\section*{The cylinder map and the correlation-length amplitude}

\textbf{To be shown.} A critical two-dimensional lattice model is wrapped on an infinitely long cylinder of circumference $L$. From the two-point function of a primary field in the plane we derive its two-point function on the cylinder, the correlation length along the axis, and the energies and momenta of the transfer-matrix states that the field creates. The results are then evaluated for the square-lattice Ising model and compared with its transfer matrix at widths 4 to 12.

\subsection*{1. Premises and conventions}

The lattice consists of rows of $L$ sites, each row closed into a ring by periodic boundary conditions. Lengths are measured in units of the site spacing within a row. The position along a row is $v$, with $v$ and $v+L$ identified, and $\tau$ counts the rows along the axis. We set $\hbar=1$.

\textbf{P1 (isotropic scaling limit).} The model is at a critical point and has a scaling limit, in which $L$ and all separations become large at fixed ratios. There is a constant $v_s>0$ such that the limiting theory in the plane is invariant under translations and rotations in the coordinates
\begin{equation}
u=v_s\tau ,\qquad v ,\qquad w=u+iv .
\label{eq:coords}
\end{equation}
Thus $v_s$ is the length that one row spacing represents. If $\tau$ is read as imaginary time, $v_s$ is a velocity.

\textbf{P2 (primary field).} The field $\phi$ has two real conformal weights $h$ and $\bar h$; the bar on $h$ is part of the name, while on coordinates it denotes complex conjugation. The scaling dimension and the spin are
\begin{equation}
x=h+\bar h>0 ,\qquad s=h-\bar h ,
\label{eq:xs}
\end{equation}
and $s$ is an integer. Under a one-to-one analytic map $z(w)$ with nonvanishing derivative, the correlators in the two geometries are related by
\begin{equation}
\langle\phi(w_1)\phi(w_2)\rangle
=\prod_{k=1}^{2}\left(\frac{dz_k}{dw_k}\right)^{h}
\left(\frac{d\bar z_k}{d\bar w_k}\right)^{\bar h}
\langle\phi(z_1)\phi(z_2)\rangle ,
\label{eq:cov}
\end{equation}
where $z_k=z(w_k)$. For a complex number $A\neq0$ and real exponents $a,b$ with integer difference, products of powers mean
\begin{equation}
A^{a}\bar A^{b}=|A|^{a+b}\left(\frac{A}{|A|}\right)^{a-b} .
\label{eq:powers}
\end{equation}
This expression is single-valued and multiplicative in $A$, so factors may be combined without a choice of branch.

\textbf{P3 (ends of the cylinder).} Equation \eqref{eq:cov} holds for the map between the infinitely long periodic cylinder and the plane with the origin removed, with no further field inserted at the origin or at infinity.

\textbf{P4 (transfer matrix).} The row-to-row transfer matrix $T$ is Hermitian and positive definite, and it commutes with translations along the row. Its largest eigenvalue is nondegenerate and has a translation-invariant eigenvector. The field is represented on a row by a Hermitian operator $\hat\phi(v)$, normalised so that its correlator tends to that of $\phi$. In the scaling limit the gaps of $-\ln T$, multiplied by $L$, tend to a discrete set of values, and the expansion of the correlator in eigenstates of $T$ tends to its limit term by term.

\subsection*{2. The correlator in the plane}

By translation invariance the plane correlator is a function $g$ of the difference of the two positions. Apply \eqref{eq:cov} to the map $z=\lambda w$ of the plane onto itself, where $\lambda\neq0$ is complex, so that the map combines a dilatation with a rotation. Each of the two points contributes a factor $\lambda^{h}\bar\lambda^{\bar h}$, and therefore
\begin{equation}
g(w)=\lambda^{2h}\,\bar\lambda^{2\bar h}\,g(\lambda w) .
\label{eq:homog}
\end{equation}
Put $w=1$ and $\lambda=z_1-z_2$, and fix the normalisation of $\phi$ by $g(1)=1$. Then
\begin{equation}
\langle\phi(z_1)\phi(z_2)\rangle
=(z_1-z_2)^{-2h}\,(\bar z_1-\bar z_2)^{-2\bar h} .
\label{eq:plane}
\end{equation}
For a scalar field, $s=0$ and $h=\bar h=x/2$, this is $r^{-2x}$ with $r=|z_1-z_2|$.

\subsection*{3. The map to the cylinder}

Take
\begin{equation}
w=\frac{L}{2\pi}\ln z ,\qquad z=e^{2\pi w/L} .
\label{eq:map}
\end{equation}
With $z=\rho e^{i\theta}$ this reads $u=(L/2\pi)\ln\rho$ and $v=L\theta/2\pi$. As $\rho$ runs from $0$ to $\infty$, $u$ runs over the whole real line. One turn about the origin increases $v$ by $L$, which is the identification made on the cylinder. The map is therefore one-to-one between the cylinder and the plane without its origin. Circles about the origin become rows, and the origin and infinity become the two ends. The derivative
\begin{equation}
\frac{dz}{dw}=\frac{2\pi}{L}\,z
\label{eq:deriv}
\end{equation}
vanishes nowhere on the cylinder, and by P3 we may use \eqref{eq:cov}.

Write $G$ for the cylinder correlator, and from here on let $w=w_1-w_2=u+iv$ denote the separation of the two points. Insert \eqref{eq:plane} and \eqref{eq:deriv} in \eqref{eq:cov}. Each point supplies the constant $(2\pi/L)^{h+\bar h}=(2\pi/L)^x$, so
\begin{equation}
G=\left(\frac{2\pi}{L}\right)^{2x}
\left[\frac{z_1z_2}{(z_1-z_2)^2}\right]^{h}
\left[\frac{\bar z_1\bar z_2}{(\bar z_1-\bar z_2)^2}\right]^{\bar h} .
\label{eq:Gz}
\end{equation}
Since $z_1/z_2=e^{2\pi w/L}$, the reciprocal of the first bracket is
\begin{equation}
\frac{(z_1-z_2)^2}{z_1z_2}
=\frac{z_1}{z_2}-2+\frac{z_2}{z_1}
=2\cosh\frac{2\pi w}{L}-2
=\left(2\sinh\frac{\pi w}{L}\right)^{2} .
\label{eq:ratio}
\end{equation}
The second bracket is the complex conjugate of the first. Hence
\begin{equation}
G(u,v)=\left(\frac{2\pi}{L}\right)^{2x}
\left(2\sinh\frac{\pi w}{L}\right)^{-2h}
\left(2\sinh\frac{\pi\bar w}{L}\right)^{-2\bar h} .
\label{eq:Gspin}
\end{equation}
The sum $w_1+w_2$ has dropped out, so $G$ is invariant under translations along and around the cylinder. Under $v\to v+L$ the hyperbolic sine changes sign. By \eqref{eq:powers} this multiplies $G$ by $(-1)^{2s}=1$, so $G$ is periodic, as the boundary conditions require.

For a scalar field the two exponents in \eqref{eq:Gspin} both equal $-x$. The identity $2\sinh A\sinh B=\cosh(A+B)-\cosh(A-B)$, together with $\cosh(iy)=\cos y$, gives
\begin{equation}
4\sinh\frac{\pi w}{L}\,\sinh\frac{\pi\bar w}{L}
=2\cosh\frac{2\pi u}{L}-2\cos\frac{2\pi v}{L} .
\label{eq:modulus}
\end{equation}
The plane correlator $r^{-2x}$ therefore becomes
\begin{equation}
\boxed{\,G(u,v)=\left(\frac{2\pi}{L}\right)^{2x}
\left[2\cosh\frac{2\pi u}{L}-2\cos\frac{2\pi v}{L}\right]^{-x}}
\label{eq:Gscalar}
\end{equation}
For a field with spin, \eqref{eq:powers} shows that the same expression gives the modulus $|G|$.

To check the prefactor, let $u/L$ and $v/L$ tend to zero. Expansion of the two cosines to second order turns the bracket into $(2\pi/L)^2(u^2+v^2)$. The powers of $2\pi/L$ cancel, and $G$ tends to $(u^2+v^2)^{-x}$, the plane correlator with the normalisation chosen in Section 2.

\subsection*{4. The correlation length}

Define the correlation length of $\phi$ along the axis by
\begin{equation}
\frac{1}{\xi}=-\lim_{u\to\infty}\frac{\ln|G(u,v)|}{u} .
\label{eq:xidef}
\end{equation}
For $u>0$, take the growing exponential out of the bracket in \eqref{eq:Gscalar}:
\begin{equation}
|G|=\left(\frac{2\pi}{L}\right)^{2x}e^{-2\pi xu/L}
\left[1-2e^{-2\pi u/L}\cos\frac{2\pi v}{L}+e^{-4\pi u/L}\right]^{-x} .
\label{eq:factored}
\end{equation}
The remaining bracket lies between $(1-e^{-2\pi u/L})^2$ and $(1+e^{-2\pi u/L})^2$. It tends to 1 for every $v$ as $u\to\infty$, and neither it nor the constant prefactor contributes to the limit \eqref{eq:xidef}. Thus
\begin{equation}
\boxed{\,\xi=\frac{L}{2\pi x}\,}
\label{eq:xi}
\end{equation}
The power law of the plane has become an exponential because a distance $u$ along the axis corresponds to a ratio of radii $e^{2\pi u/L}$, and this ratio raised to the power $-x$ is $e^{-u/\xi}$.

The correlator at $v=0$ follows the power law of the plane for $u\ll L$ and then joins the exponential with $\xi=L/(2\pi x)$, a straight line on the logarithmic scale of the figure. The curves show $L^{2x}G$ from \eqref{eq:Gscalar} against $u/L$ for $x=1/8$, the value for the Ising spin in Section 8. On the opposite side of the cylinder, $v=L/2$, the correlator approaches the same line from below, and at $u=L$ hardly any dependence on $v$ is left.

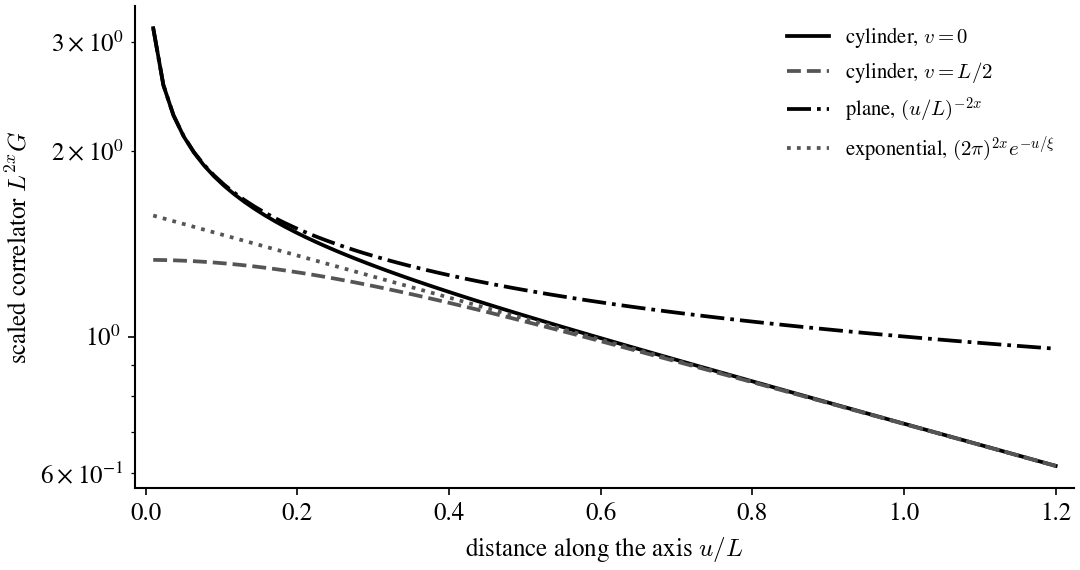

A constant factor in the field drops out of \eqref{eq:xidef}, so a lattice observable whose scaling limit is a multiple of $\phi$ has the same $\xi$. Two models that obey P1 to P3 with the same $x$ have the same amplitude $\xi/L$, whatever their lattice couplings. If the plane decay is written as $r^{-\eta}$, then $\eta=2x$ and $\xi/L=1/(\pi\eta)$. The length $\xi$ refers to the coordinate $u$; by \eqref{eq:coords} the correlation length counted in rows is $\xi/v_s$.

\subsection*{5. Expansion in exponentials}

To obtain the faster decay rates as well, let $u>0$ and put $\zeta=e^{-2\pi w/L}$, so that $|\zeta|<1$. Then $2\sinh(\pi w/L)=e^{\pi w/L}(1-\zeta)$. Using $hw+\bar h\bar w=xu+isv$, we rewrite \eqref{eq:Gspin} as
\begin{equation}
G=\left(\frac{2\pi}{L}\right)^{2x}e^{-2\pi(xu+isv)/L}\,
(1-\zeta)^{-2h}(1-\bar\zeta)^{-2\bar h} .
\label{eq:Gzeta}
\end{equation}
The number $1-\zeta$ has a positive real part, so the principal values of the last two powers agree with the convention \eqref{eq:powers}. Each is given by the binomial series
\begin{equation}
(1-\zeta)^{-2h}=\sum_{j=0}^{\infty}a_j(h)\,\zeta^j ,\qquad
a_j(h)=\frac{2h(2h+1)\cdots(2h+j-1)}{j!} ,
\label{eq:binom}
\end{equation}
with $a_0=1$. Both series converge absolutely for $|\zeta|<1$ and may be multiplied term by term. Since
\begin{equation}
\zeta^j\bar\zeta^{j'}=e^{-2\pi(j+j')u/L}\,e^{-2\pi i(j-j')v/L} ,
\label{eq:monomial}
\end{equation}
the result, with $u=v_s\tau$, is
\begin{equation}
\begin{split}
G={}&\left(\frac{2\pi}{L}\right)^{2x}\sum_{j,j'=0}^{\infty}a_j(h)\,a_{j'}(\bar h)\\
&\times\exp\left[-\frac{2\pi v_s}{L}(x+j+j')\,\tau-\frac{2\pi i}{L}(s+j-j')\,v\right] .
\end{split}
\label{eq:series}
\end{equation}

\subsection*{6. The same correlator from the transfer matrix}

Because $T$ is positive definite, $H=-\ln T$ is a Hermitian operator. Its eigenvalues are the energies $E_n=-\ln\Lambda_n$, where $\Lambda_n$ are the eigenvalues of $T$ and $\Lambda_0$ is the largest. We define the momentum $P$ through the translation operator of the row, with the sign convention
\begin{equation}
\hat\phi(v)=e^{iPv}\,\hat\phi(0)\,e^{-iPv} .
\label{eq:Pdef}
\end{equation}
The opposite convention would reverse the sign of every momentum below. Translations commute with $T$, so there is an orthonormal basis of states $|n\rangle$ with definite energy $E_n$ and momentum $p_n$. A translation by $L$ sites is the identity, so $p_n$ is a multiple of $2\pi/L$. It is defined modulo $2\pi$, and we take it in $(-\pi,\pi]$. By P4 the ground state has $p_0=0$.

On a cylinder closed into a torus of $M$ rows, the correlator of two fields $\tau$ rows apart is
\begin{equation}
G_M(\tau,v)=\frac{\mathrm{Tr}\left[T^{M-\tau}\,\hat\phi(v)\,T^{\tau}\,\hat\phi(0)\right]}{\mathrm{Tr}\,T^{M}} .
\label{eq:torus}
\end{equation}
Let $M\to\infty$ at fixed $L$ and $\tau$. Since $\Lambda_0$ is nondegenerate, $(T/\Lambda_0)^{M-\tau}$ tends to the projector $|0\rangle\langle0|$ and $\mathrm{Tr}\,(T/\Lambda_0)^M$ tends to 1. This leaves
\begin{equation}
G=\langle0|\,\hat\phi(v)\,e^{-(H-E_0)\tau}\,\hat\phi(0)\,|0\rangle .
\label{eq:vev}
\end{equation}
Insert the complete set $|n\rangle$. Equation \eqref{eq:Pdef} gives $\langle0|\hat\phi(v)|n\rangle=e^{-ip_nv}\langle0|\hat\phi(0)|n\rangle$, and Hermiticity makes $\langle0|\hat\phi(0)|n\rangle$ the complex conjugate of $\langle n|\hat\phi(0)|0\rangle$. Therefore
\begin{equation}
G=\sum_n\left|\langle n|\hat\phi(0)|0\rangle\right|^2
e^{-(E_n-E_0)\tau-ip_nv} .
\label{eq:spectral}
\end{equation}

\subsection*{7. Energies and momenta}

By P4, the sums \eqref{eq:series} and \eqref{eq:spectral} represent the same function in the scaling limit. We show that they agree term by term.

First multiply both by $e^{2\pi imv/L}$, with $m$ an integer, and average over $v$. In \eqref{eq:spectral} this selects the states with $p_n=2\pi m/L$, and in \eqref{eq:series} it selects the pairs with $s+j-j'=m$. After terms of equal decay rate have been collected and vanishing terms dropped, each side is either zero or an absolutely convergent sum $f(\tau)=\sum_k c_ke^{-\epsilon_k\tau}$ with $\epsilon_1<\epsilon_2<\cdots$ and $c_k\neq0$. Such a sum determines its first term through
\begin{equation}
\epsilon_1=-\lim_{\tau\to\infty}\frac{\ln|f(\tau)|}{\tau} ,\qquad
c_1=\lim_{\tau\to\infty}e^{\epsilon_1\tau}f(\tau) .
\label{eq:unique}
\end{equation}
Subtracting this term and repeating the argument determines every further rate and coefficient. The two sums thus have the same rates and the same coefficients.

The weights in \eqref{eq:spectral} are non-negative, so states of equal energy and momentum cannot cancel one another. Every state whose weight survives in the scaling limit must therefore match a term of \eqref{eq:series}, and every nonzero term of \eqref{eq:series} must be matched by at least one state. For these states
\begin{equation}
\boxed{\,E_n-E_0=\frac{2\pi v_s}{L}\,(x+j+j') ,\qquad
p_n=\frac{2\pi}{L}\,(s+j-j')\,}
\label{eq:tower}
\end{equation}
with $j,j'=0,1,2,\dots$ The energy fixes $j+j'$ and the momentum fixes $j-j'$, so each level of this tower belongs to a single pair $(j,j')$. Equating coefficients gives the total weight of the states in that level:
\begin{equation}
\sum_{n\in(j,j')}\left|\langle n|\hat\phi(0)|0\rangle\right|^2
=\left(\frac{2\pi}{L}\right)^{2x}a_j(h)\,a_{j'}(\bar h) .
\label{eq:weights}
\end{equation}

Three consequences follow.

\begin{enumerate}
\item The levels $(1,0)$ and $(0,1)$ have weights proportional to $2h$ and $2\bar h$. The left side of \eqref{eq:weights} is non-negative, so $h\geq0$ and $\bar h\geq0$, that is, $x\geq|s|$. If both weights are positive, all coefficients are positive and every pair $(j,j')$ occurs. If $\bar h=0$, the coefficients with $j'\geq1$ vanish and the tower reduces to the pairs $(j,0)$; the case $h=0$ is its mirror image.

\item The lowest level, $(0,0)$, has the gap $2\pi v_sx/L=v_s/\xi$. If $\Lambda_1$ is its transfer-matrix eigenvalue, then
\begin{equation}
\frac{v_s}{\xi}=\ln\frac{\Lambda_0}{\Lambda_1} ,\qquad
x=\frac{L}{2\pi v_s}\ln\frac{\Lambda_0}{\Lambda_1} .
\label{eq:xgap}
\end{equation}
Given $v_s$, two eigenvalues of the transfer matrix determine the exponent of the power law in the plane.

\item Raising $j$ by one adds $2\pi v_s/L$ to the energy and $2\pi/L$ to the momentum. Raising $j'$ by one adds the same energy and the opposite momentum. The ratio of the energy step to the size of the momentum step is $v_s$, which can thus be read from the spectrum itself.
\end{enumerate}

Equations \eqref{eq:Gscalar} and \eqref{eq:xi} rest on P1 to P3, and \eqref{eq:tower} rests on P4 in addition. They hold at the critical point, for periodic boundary conditions, in the limit $L\to\infty$ with $u/L$, $v/L$, $j$ and $j'$ fixed.

\subsection*{8. Illustration: the square-lattice Ising model}

\textbf{Model and prediction.} Spins $\sigma=\pm1$ have the weight $\exp(K\sum\sigma\sigma')$, where the sum runs over nearest neighbours and $K$ is the same in both directions. We use two known theorems for this model: the critical coupling obeys $\sinh2K_c=1$, so that $K_c=\frac12\ln(1+\sqrt2)=0.44069$, and at $K_c$ the spin correlator in the plane decays isotropically as $r^{-1/4}$. We take the scaling limit of the spin to be a primary field obeying P2 and P3. Comparison with \eqref{eq:plane} gives $x=1/8$ and $s=0$. The plane correlator is a function of $v_s^2\tau^2+v^2$, and equal couplings make it symmetric under exchange of $\tau$ and $v$; hence $v_s=1$. Equation \eqref{eq:xi} predicts
\begin{equation}
\lim_{L\to\infty}\frac{\xi}{L}=\frac{4}{\pi}=1.27324 ,
\label{eq:predict}
\end{equation}
and \eqref{eq:tower} predicts that the next levels, $(1,0)$ and $(0,1)$, have the gap $(2\pi/L)(9/8)$ and the momenta $\pm2\pi/L$.

\textbf{Transfer matrix.} Between two rows $\sigma$ and $\sigma'$, with $\sigma_{L+1}=\sigma_1$, the symmetric transfer matrix has the elements
\begin{equation}
T_{\sigma\sigma'}=\exp\left[K\sum_{k=1}^{L}\sigma_k\sigma'_k
+\frac K2\sum_{k=1}^{L}\left(\sigma_k\sigma_{k+1}+\sigma'_k\sigma'_{k+1}\right)\right] .
\label{eq:T}
\end{equation}
It has the form $DVD$, where $D$ is diagonal and positive and $V$ is a tensor product of $2\times2$ matrices with the eigenvalues $2\cosh K$ and $2\sinh K$. It is therefore positive definite for $K>0$. All its elements are positive, so by the Perron--Frobenius theorem the largest eigenvalue is nondegenerate and has an eigenvector with positive components. Translations and the reversal of all spins commute with $T$ and permute these components, so they leave this eigenvector unchanged. The spin operator is odd under spin reversal, and the states that it creates from $|0\rangle$ consequently lie in the odd sector.

The eigenvalues are given by the Onsager--Kaufman solution, which makes no use of conformal invariance. At $K=K_c$ put
\begin{equation}
\gamma(q)=2\,\mathrm{arsinh}\left(\sin\frac q2\right) ,\qquad
0\leq q\leq2\pi ,\qquad \delta=\frac{2\pi}{L} .
\label{eq:gamma}
\end{equation}
The largest eigenvalue and the $2^{L-1}$ eigenvalues of the odd sector are then
\begin{equation}
\begin{split}
\ln\Lambda_0&=\frac L2\ln2+\frac12\sum_{r=0}^{L-1}\gamma\left((r+\tfrac12)\delta\right) ,\\
\ln\Lambda_{\mathrm{odd}}&=\frac L2\ln2+\frac12\sum_{r=0}^{L-1}\gamma(r\delta)
-\sum_{r=1}^{L-1}n_r\,\gamma(r\delta) .
\end{split}
\label{eq:kaufman}
\end{equation}
Here $r$ is an integer index, each occupation number $n_r$ is 0 or 1, and the odd state has the momentum $\sum_r n_r\,r\delta$ modulo $2\pi$.

Since $\gamma(r\delta)>0$ for $1\leq r\leq L-1$, the largest odd eigenvalue $\Lambda_1$ has all $n_r=0$ and zero momentum. Following \eqref{eq:xgap}, we define the correlation length at finite width by
\begin{equation}
\frac1{\xi_L}=\ln\frac{\Lambda_0}{\Lambda_1}
=\frac12\sum_{r=0}^{L-1}\left[\gamma\left((r+\tfrac12)\delta\right)-\gamma(r\delta)\right] .
\label{eq:xiL}
\end{equation}
The function $\gamma$ increases on $[0,\pi]$ and obeys $\gamma(2\pi-q)=\gamma(q)$. The next two odd states therefore have either $n_1=1$ or $n_{L-1}=1$, with the common gap $1/\xi_L+\gamma(\delta)$ and the momenta $\pm2\pi/L$. We express the two gaps in units of $2\pi/L$:
\begin{equation}
X_0=\frac{L}{2\pi\xi_L} ,\qquad X_1=X_0+\frac{L}{2\pi}\,\gamma(\delta) .
\label{eq:X}
\end{equation}

\textbf{Large widths.} The function $\gamma$ is smooth on the closed interval $[0,2\pi]$ and vanishes at both ends. With the notation $[f]=f(2\pi)-f(0)$, the Euler--Maclaurin formulas for the two sums read
\begin{equation}
\begin{split}
\sum_{r=0}^{L-1}\gamma(r\delta)
&=\frac1\delta\int_0^{2\pi}\gamma\,dq+\frac{\delta}{12}[\gamma']-\frac{\delta^3}{720}[\gamma''']+O(\delta^5) ,\\
\sum_{r=0}^{L-1}\gamma\left((r+\tfrac12)\delta\right)
&=\frac1\delta\int_0^{2\pi}\gamma\,dq-\frac{\delta}{24}[\gamma']+\frac{7\delta^3}{5760}[\gamma''']+O(\delta^5) .
\end{split}
\label{eq:EM}
\end{equation}
From $\sin(q/2)=q/2-q^3/48+O(q^5)$ and $\mathrm{arsinh}\,y=y-y^3/6+O(y^5)$ we find
\begin{equation}
\gamma(q)=q-\frac{q^3}{12}+O(q^5) .
\label{eq:smallq}
\end{equation}
Thus $\gamma'(0)=1$ and $\gamma'''(0)=-1/2$. By the symmetry about $q=\pi$, odd derivatives have the opposite sign at $2\pi$, so $[\gamma']=-2$ and $[\gamma''']=1$. The integrals cancel in \eqref{eq:xiL}, which becomes
\begin{equation}
\frac1{\xi_L}=\frac12\left(\frac\delta4+\frac{\delta^3}{384}\right)+O(\delta^5)
=\frac{\pi}{4L}+\frac{\pi^3}{96L^3}+O(L^{-5}) .
\label{eq:gapexp}
\end{equation}
Taking the reciprocal gives
\begin{equation}
\frac{\xi_L}{L}=\frac4\pi\left(1-\frac{\pi^2}{24L^2}\right)+O(L^{-4}) ,
\label{eq:ampexp}
\end{equation}
and insertion of \eqref{eq:smallq} and \eqref{eq:gapexp} in \eqref{eq:X} gives
\begin{equation}
X_0=\frac18+\frac{\pi^2}{192L^2}+O(L^{-4}) ,\qquad
X_1=\frac98-\frac{21\pi^2}{64L^2}+O(L^{-4}) .
\label{eq:Xexp}
\end{equation}
The limits are the predicted $4/\pi$, $1/8$ and $9/8$. All odd states other than the lowest have scaled gaps of at least $X_1$, which identifies $\Lambda_1$ as the level $(0,0)$ of the spin field.

The higher levels follow in the same way. For fixed $r$, occupying mode $r$ adds $2\pi r/L+O(L^{-3})$ to the energy and $2\pi r/L$ to the momentum. Occupying mode $L-r$ adds the same energy and the opposite momentum. For a fixed finite set of occupied modes, let $j$ be the sum of the values of $r$ of the first kind and $j'$ the sum of those of the second kind. The gap is then $(2\pi/L)(1/8+j+j')+O(L^{-3})$ and the momentum is $2\pi(j-j')/L$, which is \eqref{eq:tower} with $x=1/8$, $s=0$ and $v_s=1$.

\textbf{Widths 4 to 12.} The table lists the values from \eqref{eq:xiL} and \eqref{eq:X}. The fourth column contains the two terms written out in \eqref{eq:ampexp}, and the last row contains the conformal predictions.

\begin{center}
\begin{tabular}{cccccc}
\hline
$L$ & $1/\xi_L$ & $\xi_L/L$ & two-term form & $X_0$ & $X_1$\\
\hline
4 & 0.202511 & 1.23450 & 1.24051 & 0.12892 & 0.9673 \\
6 & 0.132534 & 1.25754 & 1.25870 & 0.12656 & 1.0456 \\
8 & 0.098834 & 1.26474 & 1.26506 & 0.12584 & 1.0780 \\
10 & 0.078872 & 1.26788 & 1.26800 & 0.12553 & 1.0941 \\
12 & 0.065640 & 1.26955 & 1.26960 & 0.12536 & 1.1033 \\
\hline
$\infty$ & 0 & 1.27324 & 1.27324 & $1/8$ & $9/8$ \\
\hline
\end{tabular}
\end{center}

Direct diagonalisation of \eqref{eq:T} gives $\ln(\Lambda_0/\Lambda_1)=0.202511$ for $L=4$ and $0.132534$ for $L=6$, in agreement with the second column. Over the tabulated widths $\xi_L/L$ rises towards $4/\pi$. It lies below that value by 3.0 per cent at $L=4$ and by 0.29 per cent at $L=12$.

By \eqref{eq:ampexp} and \eqref{eq:Xexp}, each of the quantities $Q=\xi_L/L$, $X_0$ and $X_1$ has the form $Q_\infty+b/L^2+O(L^{-4})$ with a constant $b$. The term in $L^{-2}$ cancels in the combination
\begin{equation}
Q_{\mathrm{ext}}=\frac{12^2\,Q(12)-10^2\,Q(10)}{12^2-10^2} .
\label{eq:extrap}
\end{equation}
The two largest widths give $X_{0,\mathrm{ext}}=0.12499$ and $X_{1,\mathrm{ext}}=1.1240$, to be compared with $x=1/8$ and $x+1=9/8$. For the correlation-length amplitude they give
\begin{equation}
\left(\frac{\xi_L}{L}\right)_{\mathrm{ext}}=1.27333 ,
\qquad\text{against}\qquad
\frac{1}{2\pi x}=\frac4\pi=1.27324 .
\label{eq:final}
\end{equation}